# The Ornstein–Zernike matrix of a liquid mixture and its partial structure factors

## Definitions and result

Consider a classical equilibrium mixture of $m$ species in one homogeneous, isotropic phase, in the limit of large volume $V$. Species $i$ has number density $\rho_i$, the total density is $\rho=\sum_i\rho_i$, the mole fractions are $x_i=\rho_i/\rho$, and $\beta=1/k_BT$. Averages are grand canonical, so the particle numbers fluctuate.

The pair distribution function $g_{ij}(r)$ is defined so that $\rho_j g_{ij}(r)$ is the mean density of other atoms of species $j$ at distance $r$ from an atom of species $i$. The total correlation function $h_{ij}=g_{ij}-1$ is taken to be integrable. Fourier transforms keep the same letter,

$$h_{ij}(k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\,h_{ij}(r),$$

and an argument $0$ means $k=0$. The transforms are real, symmetric in $i$ and $j$, and have the dimension of a volume.

The microscopic density $\hat\rho_i(\mathbf r)$ is a sum of delta functions, one at each atom of species $i$. Its fluctuation $\delta\hat\rho_i=\hat\rho_i-\rho_i$ has the covariance

$$\chi_{ij}(\mathbf r-\mathbf r')=\langle\delta\hat\rho_i(\mathbf r)\,\delta\hat\rho_j(\mathbf r')\rangle=\rho_i\delta_{ij}\,\delta(\mathbf r-\mathbf r')+\rho_i\rho_j\,h_{ij}(|\mathbf r-\mathbf r'|).\tag{1}$$

The first term pairs an atom with itself, and the second pairs distinct atoms.

The **Ashcroft–Langreth partials** $S_{ij}$ and the **Faber–Ziman partials** $a_{ij}$ are two normalisations of this information:

$$S_{ij}(k)=\frac{\chi_{ij}(k)}{\sqrt{\rho_i\rho_j}}=\delta_{ij}+\sqrt{\rho_i\rho_j}\,h_{ij}(k),\qquad a_{ij}(k)=1+\rho\,h_{ij}(k).\tag{2}$$

Eliminating $h_{ij}$ with $\sqrt{\rho_i\rho_j}=\rho\sqrt{x_ix_j}$ gives the conversion rule

$$S_{ij}=\delta_{ij}+\sqrt{x_ix_j}\,(a_{ij}-1).\tag{3}$$

Each route below introduces direct correlation functions $c_{ij}$ by its own definition. With the dimensionless matrices $C_{ij}=\sqrt{\rho_i\rho_j}\,c_{ij}(k)$ and $H_{ij}=\sqrt{\rho_i\rho_j}\,h_{ij}(k)$, so that $S=I+H$, the two results to be derived are

$$\boxed{S(k)=[I-C(k)]^{-1}}\tag{4}$$

and

$$\boxed{\frac{1}{\rho k_BT\kappa_T}=1-\rho\sum_{i,j}x_ix_j\,c_{ij}(0).}\tag{5}$$

Here $\kappa_T$ is the isothermal compressibility at fixed composition, $1/\kappa_T=\rho\,(\partial P/\partial\rho)_{T,x}$, and $P$ is the pressure.

## Route A: response to an external field

This route calculates the response of the densities to a field, then the field needed to produce given densities, and uses the fact that the two operations are inverses.

**Step 1: from field to density.** Let an external potential $\phi_i(\mathbf r)$ act on species $i$, whose chemical potential is $\mu_i$, and write $\psi_i(\mathbf r)=\beta[\mu_i-\phi_i(\mathbf r)]$. With interaction energy $U$ and thermal wavelengths $\Lambda_i$, the grand partition function is

$$\Xi=\sum_{N_1,\dots,N_m}\ \prod_i\frac{1}{N_i!\,\Lambda_i^{3N_i}}\int d\mathbf r^N\exp\Big[-\beta U+\sum_j\int d^3r\,\psi_j(\mathbf r)\hat\rho_j(\mathbf r)\Big],$$

where the outer integral covers the positions of all $N=\sum_iN_i$ atoms. Each derivative with respect to $\psi_j$ brings down a factor $\hat\rho_j$. The first derivative of $\ln\Xi$ is therefore a mean, and the second is a covariance:

$$\frac{\delta\ln\Xi}{\delta\psi_i(\mathbf r)}=\rho_i(\mathbf r),\qquad\frac{\delta\rho_i(\mathbf r)}{\delta\psi_j(\mathbf r')}=\chi_{ij}(\mathbf r,\mathbf r').\tag{6}$$

**Step 2: from density to field.** Suppose that the map from fields to density profiles has a differentiable inverse. The Legendre transform

$$\beta\mathcal F[\rho]=\sum_i\int d^3r\,\psi_i\rho_i-\ln\Xi$$

defines the intrinsic free energy. When it is varied, the terms in $\delta\psi_i$ cancel by (6), which leaves $\beta\,\delta\mathcal F/\delta\rho_i=\psi_i$.

For $U=0$ the partition function gives $\rho_i=e^{\psi_i}/\Lambda_i^3$ and

$$\beta\mathcal F_{\rm id}=\sum_i\int d^3r\,\rho_i\,[\ln(\rho_i\Lambda_i^3)-1].$$

Write $\mathcal F=\mathcal F_{\rm id}+\mathcal F_{\rm ex}$ and define the direct correlation functions as the curvature of the excess part:

$$c_{ij}(\mathbf r,\mathbf r')=-\beta\,\frac{\delta^2\mathcal F_{\rm ex}}{\delta\rho_i(\mathbf r)\,\delta\rho_j(\mathbf r')}.$$

Differentiating $\psi_i=\ln(\rho_i\Lambda_i^3)+\beta\,\delta\mathcal F_{\rm ex}/\delta\rho_i$ and evaluating in the uniform liquid gives

$$\frac{\delta\psi_i(\mathbf r)}{\delta\rho_j(\mathbf r')}=\frac{\delta_{ij}}{\rho_i}\,\delta(\mathbf r-\mathbf r')-c_{ij}(|\mathbf r-\mathbf r'|).\tag{7}$$

**Step 3: the chain rule.** The kernels (6) and (7) are inverses:

$$\sum_l\int d^3r''\,\frac{\delta\psi_i(\mathbf r)}{\delta\rho_l(\mathbf r'')}\,\frac{\delta\rho_l(\mathbf r'')}{\delta\psi_j(\mathbf r')}=\delta_{ij}\,\delta(\mathbf r-\mathbf r').$$

Insert (1) and (7), and denote spatial convolution by $*$. The left side has four terms:

$$\delta_{ij}\,\delta(\mathbf r-\mathbf r')+\rho_jh_{ij}-\rho_jc_{ij}-\rho_j\sum_l\rho_l\,c_{il}*h_{lj}.$$

The delta function cancels against the right side. Division by $\rho_j$ leaves the multicomponent **Ornstein–Zernike equation**

$$h_{ij}=c_{ij}+\sum_l\rho_l\,c_{il}*h_{lj}.\tag{8}$$

A Fourier transform turns the convolution into a product. Multiply by $\sqrt{\rho_i\rho_j}$ and share $\rho_l=\sqrt{\rho_l}\sqrt{\rho_l}$ between the two factors to obtain $H=C+CH$. This is $(I-C)(I+H)=I$, which proves (4).

**Step 4: uniform compression.** With no external potential, $\psi_i=\beta\mu_i$. For a uniform change of the densities, integrating (7) over $\mathbf r'$ gives

$$\beta\,\frac{\partial\mu_i}{\partial\rho_j}=\frac{\delta_{ij}}{\rho_i}-c_{ij}(0).\tag{9}$$

The Gibbs–Duhem relation at constant temperature, $dP=\sum_i\rho_i\,d\mu_i$, turns this into

$$\beta\,\frac{\partial P}{\partial\rho_j}=1-\sum_i\rho_i\,c_{ij}(0).\tag{10}$$

At fixed composition $d\rho_j=x_j\,d\rho$. Multiplying (10) by $x_j$ and summing over $j$ gives $\beta(\partial P/\partial\rho)_{T,x}$ on the left and the right side of (5) on the right, which proves (5).

## Route B: summing cluster graphs

This route sorts the terms of the density expansion by their connectivity. Let $U$ be a sum of pair potentials $u_{ij}(r)$ that do not depend on density, and let the Mayer functions $f_{ij}=e^{-\beta u_{ij}}-1$ be integrable. Take the expansions to converge absolutely, so that their terms may be regrouped.

**Step 1: the graph rules.** A graph consists of numbered vertices, with at most one bond between any two.

- Each vertex carries a position and a species, and each bond contributes a factor $f$.
- A *root* has a fixed position and species.
- A *field vertex* is integrated over space and summed over species $l$ with weight $\rho_l$.
- A graph with $p$ field vertices has the factor $1/p!$, and all distinct numberings are counted.

An *articulation vertex* is one whose removal cuts off a piece containing no root. A graph is *irreducible* if it is connected and stays connected when any one vertex is removed; the single bond counts as irreducible.

We use two theorems of Mayer's cluster expansion. First, $h_{ij}$ is the sum of all connected graphs that have two roots, of species $i$ and $j$, and no articulation vertex. Second, the pressure is

$$\beta P=\rho-\sum_{n\ge2}(n-1)\,b_n,\tag{11}$$

$$b_n=\frac1{n!}\sum_{G}\ \sum_{l_1,\dots,l_n}\rho_{l_1}\cdots\rho_{l_n}\int d^3r_2\cdots d^3r_n\prod_{\text{bonds of }G}f,$$

where $G$ runs over the irreducible graphs on $n$ numbered vertices and vertex 1 is held at the origin.

**Step 2: define the direct part.** A *node* is a field vertex through which every path between the two roots passes. Define $c_{ij}$ as the sum of those graphs of $h_{ij}$ that have no node. Through first order in density,

$$h_{ij}=f_{ij}+(1+f_{ij})\sum_l\rho_l\,f_{il}*f_{lj}+\dots,$$

$$c_{ij}=f_{ij}+f_{ij}\sum_l\rho_l\,f_{il}*f_{lj}+\dots$$

The open chain of two bonds is missing from $c_{ij}$ because its middle vertex is a node.

A vertex whose removal disconnects a graph either cuts off a rootless piece or separates the two roots. The graphs of $c_{ij}$ have neither kind of vertex, so they are the irreducible graphs with two roots.

**Step 3: cut at the nodes.** In a graph of $h_{ij}$ with $q$ nodes, every path from one root to the other that repeats no vertex meets the nodes in the same order. Cutting at the nodes leaves a chain of $q+1$ irreducible blocks. Conversely, every such chain is a graph of $h_{ij}$.

Let the blocks contain $p_0,\dots,p_q$ field vertices apart from the nodes, so that $p=q+p_0+\dots+p_q$. The $p$ numbers can be distributed among the ordered nodes and the blocks in $p!/(p_0!\cdots p_q!)$ ways. This count changes the factor $1/p!$ into $1/(p_0!\cdots p_q!)$, which is the product of the factors that the blocks carry separately. Each block therefore sums independently to a function $c$:

$$h_{ij}=c_{ij}+\sum_l\rho_l\,c_{il}*c_{lj}+\sum_{l,l'}\rho_l\rho_{l'}\,c_{il}*c_{ll'}*c_{l'j}+\dots$$

After a Fourier transform and multiplication by $\sqrt{\rho_i\rho_j}$, the chains with $q$ nodes give the matrix power $C^{q+1}$. Hence

$$S=I+C+C^2+C^3+\dots\tag{12}$$

Multiplying by $I-C$ cancels all terms after the first, so $(I-C)S=I$, which proves (4).

**Step 4: count the roots.** Take the graphs of $c_{ij}$ with $n$ vertices in all. They have $n-2$ field vertices and carry the factor $1/(n-2)!$. Setting $k=0$ integrates over the position of the second root. Multiplying by $\rho_i\rho_j$ and summing over $i$ and $j$ supplies the density weights of both roots. The resulting sums and integrals are those of $b_n$, with $1/(n-2)!$ in place of $1/n!$. Therefore

$$\sum_{i,j}\rho_i\rho_j\,c_{ij}(0)=\sum_{n\ge2}n(n-1)\,b_n.\tag{13}$$

At fixed composition $b_n$ is proportional to $\rho^n$. Applying $\rho\,\partial/\partial\rho$ to (11) and using (13) gives

$$\frac{\beta}{\kappa_T}=\rho-\sum_{n\ge2}n(n-1)\,b_n=\rho-\sum_{i,j}\rho_i\rho_j\,c_{ij}(0).$$

Division by $\rho$ proves (5).

## What each route assumes

**Both routes** assume classical equilibrium statistics, one homogeneous and isotropic phase, integrable correlation functions, and densities that can be varied independently. For a metal, we meet the last premise by treating each atom as one neutral particle, with the electrons included in $U$. Equation (3) follows from the definitions and needs neither route.

**Route A** assumes that the relation between fields and densities can be inverted, and that $\mathcal F_{\rm ex}$ is twice differentiable. The energy $U$ is a function of the atomic positions and may contain many-body terms. No expansion in density is made. The compressibility comes from the Gibbs–Duhem relation.

**Route B** assumes density-independent pair potentials, integrable Mayer functions and absolutely convergent expansions. It needs no invertibility premise, because (12) constructs the inverse. The compressibility comes from the virial series (11).

Convergence of (12) requires $|\lambda|<1$ for every eigenvalue $\lambda$ of the symmetric matrix $C$. The eigenvalues of $S$ are $1/(1-\lambda)$, so the premises of Route B require all of them to exceed $1/2$. Route A has no such bound.

Where both sets of premises hold, both definitions give $C=I-S^{-1}$. The curvature of the excess free energy and the sum of node-free graphs then define the same functions $c_{ij}$.

## Indium at infinite dilution in liquid gallium

### The binary formulas

Let species 1 be gallium and species 2 indium, and write $\gamma_{ij}=\rho\,c_{ij}(k)$. The determinant of $I-C$ is

$$D=(1-x_1\gamma_{11})(1-x_2\gamma_{22})-x_1x_2\gamma_{12}^2,$$

and (4) gives

$$S_{11}=\frac{1-x_2\gamma_{22}}{D},\qquad S_{12}=\frac{\sqrt{x_1x_2}\,\gamma_{12}}{D},\qquad S_{22}=\frac{1-x_1\gamma_{11}}{D}.\tag{14}$$

By (3),

$$a_{12}=1+\frac{\gamma_{12}}{D},\qquad a_{22}=1+\frac{\gamma_{22}(1-x_1\gamma_{11})+x_1\gamma_{12}^2}{D},\tag{15}$$

and $a_{11}$ follows from $a_{22}$ by exchanging the labels.

Now let $x_2\to0$, assuming that the $\gamma_{ij}$ have finite limits. Then $1/D$ tends to $S_0=1/(1-\gamma_{11})$, the structure factor of the pure solvent. The Ashcroft–Langreth partials become $S_{11}=S_0$, $S_{12}=0$ and $S_{22}=1$, which contain no information about the solute. The Faber–Ziman partials retain it:

$$a_{11}\to S_0,\qquad a_{12}\to1+\gamma_{12}S_0,\qquad a_{22}\to1+\gamma_{22}+\gamma_{12}^2S_0.\tag{16}$$

The term $\gamma_{12}^2S_0$ is the correlation passed from one indium atom to another through the gallium. Equation (5) reduces to $\rho k_BT\kappa_T=S_0(0)$.

The partial volume $v_2$ is the change in $V$ per added solute atom at constant temperature and pressure. Adding $dN_2$ atoms and changing the volume by $dV$ gives

$$dP=\frac{\partial P}{\partial\rho_2}\frac{dN_2}{V}-\frac{dV}{\kappa_TV}.$$

Setting $dP=0$ yields $v_2=\kappa_T\,\partial P/\partial\rho_2$. At infinite dilution, (10) and (16) then give

$$\rho v_2=S_0(0)\,[1-\gamma_{12}(0)],\qquad a_{12}(0)=1+S_0(0)-\rho v_2.\tag{17}$$

### A hard-sphere model at zero wavenumber

Represent the two species by hard spheres with assumed diameters $\sigma_1$ = 0.25 nm and $\sigma_2$ = 0.28 nm, at an assumed packing fraction $\eta$ = 0.45 and a temperature of 400 K. The numbers below belong to this model and are not properties of the real alloy.

Define $\xi_n=(\pi/6)\sum_i\rho_i\sigma_i^n$, so that $\xi_3=\eta$. As the model's excess free energy density $\Phi=\beta\mathcal F_{\rm ex}/V$, assume the scaled-particle form

$$\Phi=\frac6\pi\left[-\xi_0\ln(1-\xi_3)+\frac{3\xi_1\xi_2}{1-\xi_3}+\frac{3\xi_2^3}{2(1-\xi_3)^2}\right].$$

Since $\beta\mu_i=\ln(\rho_i\Lambda_i^3)+\partial\Phi/\partial\rho_i$, equation (9) gives $c_{ij}(0)=-\partial^2\Phi/\partial\rho_i\partial\rho_j$. The pressure is

$$\beta P=\rho+\sum_i\rho_i\frac{\partial\Phi}{\partial\rho_i}-\Phi=\frac6\pi\left[\frac{\xi_0}{1-\xi_3}+\frac{3\xi_1\xi_2}{(1-\xi_3)^2}+\frac{3\xi_2^3}{(1-\xi_3)^3}\right].$$

Differentiating it with respect to $\rho_1$ and $\rho_2$ at $\rho_2=0$, with $s=\sigma_2/\sigma_1$, gives

$$S_0(0)=\frac{(1-\eta)^4}{(1+2\eta)^2},$$

$$\rho v_2=\eta s^3+\frac{3\eta(1-\eta)s^2}{1+2\eta}+\frac{3\eta(1-\eta)^2s+(1-\eta)^3}{(1+2\eta)^2}.$$

The pure model solvent has $\rho$ = 55.0 nm$^{-3}$, $S_0(0)$ = 0.0253 and $\kappa_T$ = 8.34 × 10⁻¹¹ Pa$^{-1}$. The solute has $\rho v_2$ = 1.295, or $v_2$ = 0.0235 nm$^3$. Because $\rho v_2$ exceeds $1+S_0(0)$, equation (17) makes $a_{12}(0)$ negative.

The table evaluates (14)–(16) at $k=0$, with the packing fraction held fixed.

| $x_2$ | $S_{11}$ | $S_{12}$ | $S_{22}$ | $a_{11}$ | $a_{12}$ | $a_{22}$ |
|---|---|---|---|---|---|---|
| 0.1 | 0.1804 | -0.3575 | 0.8493 | 0.0893 | -0.192 | -0.507 |
| 0.01 | 0.0418 | -0.1255 | 0.9841 | 0.0321 | -0.262 | -0.591 |
| 0.001 | 0.0270 | -0.0401 | 0.9984 | 0.0260 | -0.269 | -0.600 |
| $\to0$ | 0.0253 | 0 | 1 | 0.0253 | -0.270 | -0.601 |

The cross term $S_{12}$ vanishes as $\sqrt{x_2}$ and $S_{22}-1$ vanishes as $x_2$, while $a_{12}$ and $a_{22}$ approach finite limits that depend on the solute's size.

How quickly does each normalisation reach its dilute limit? The plot shows the positive quantities $-S_{12}$, $1-S_{22}$, $-a_{12}$ and $-a_{22}$ at $k=0$ against $x_2$ on logarithmic axes, with $\eta$ = 0.45 and $s$ = 1.12 held fixed. As the indium is diluted, the two Ashcroft–Langreth curves keep falling, with slopes that tend to $1/2$ and $1$, whereas below about $x_2$ = 0.01 the Faber–Ziman curves are nearly flat, close to their limits $-a_{12}$ = 0.270 and $-a_{22}$ = 0.601.

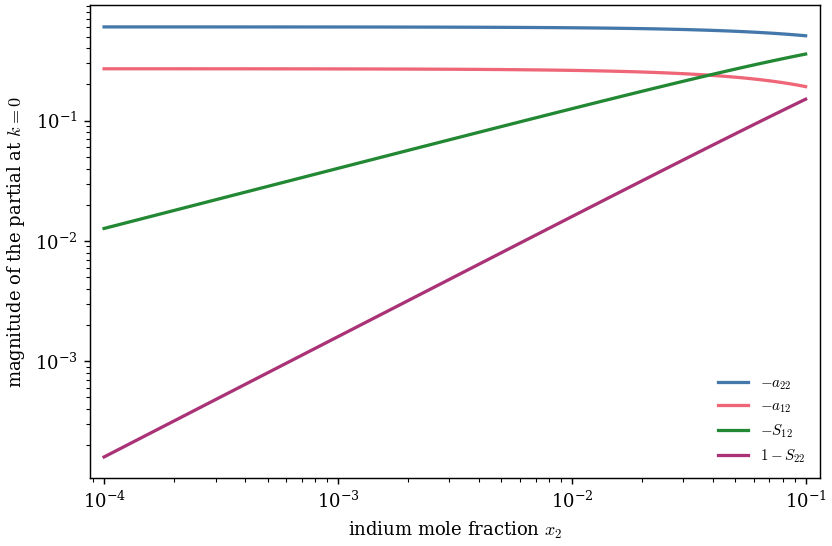

At infinite dilution the model has $C_{11}(0)$ = −38.5, which is an eigenvalue of $C$ with modulus greater than 1. The chain series (12) diverges at this state, so the use of (4) and (5) for this dense liquid rests on the premises of Route A.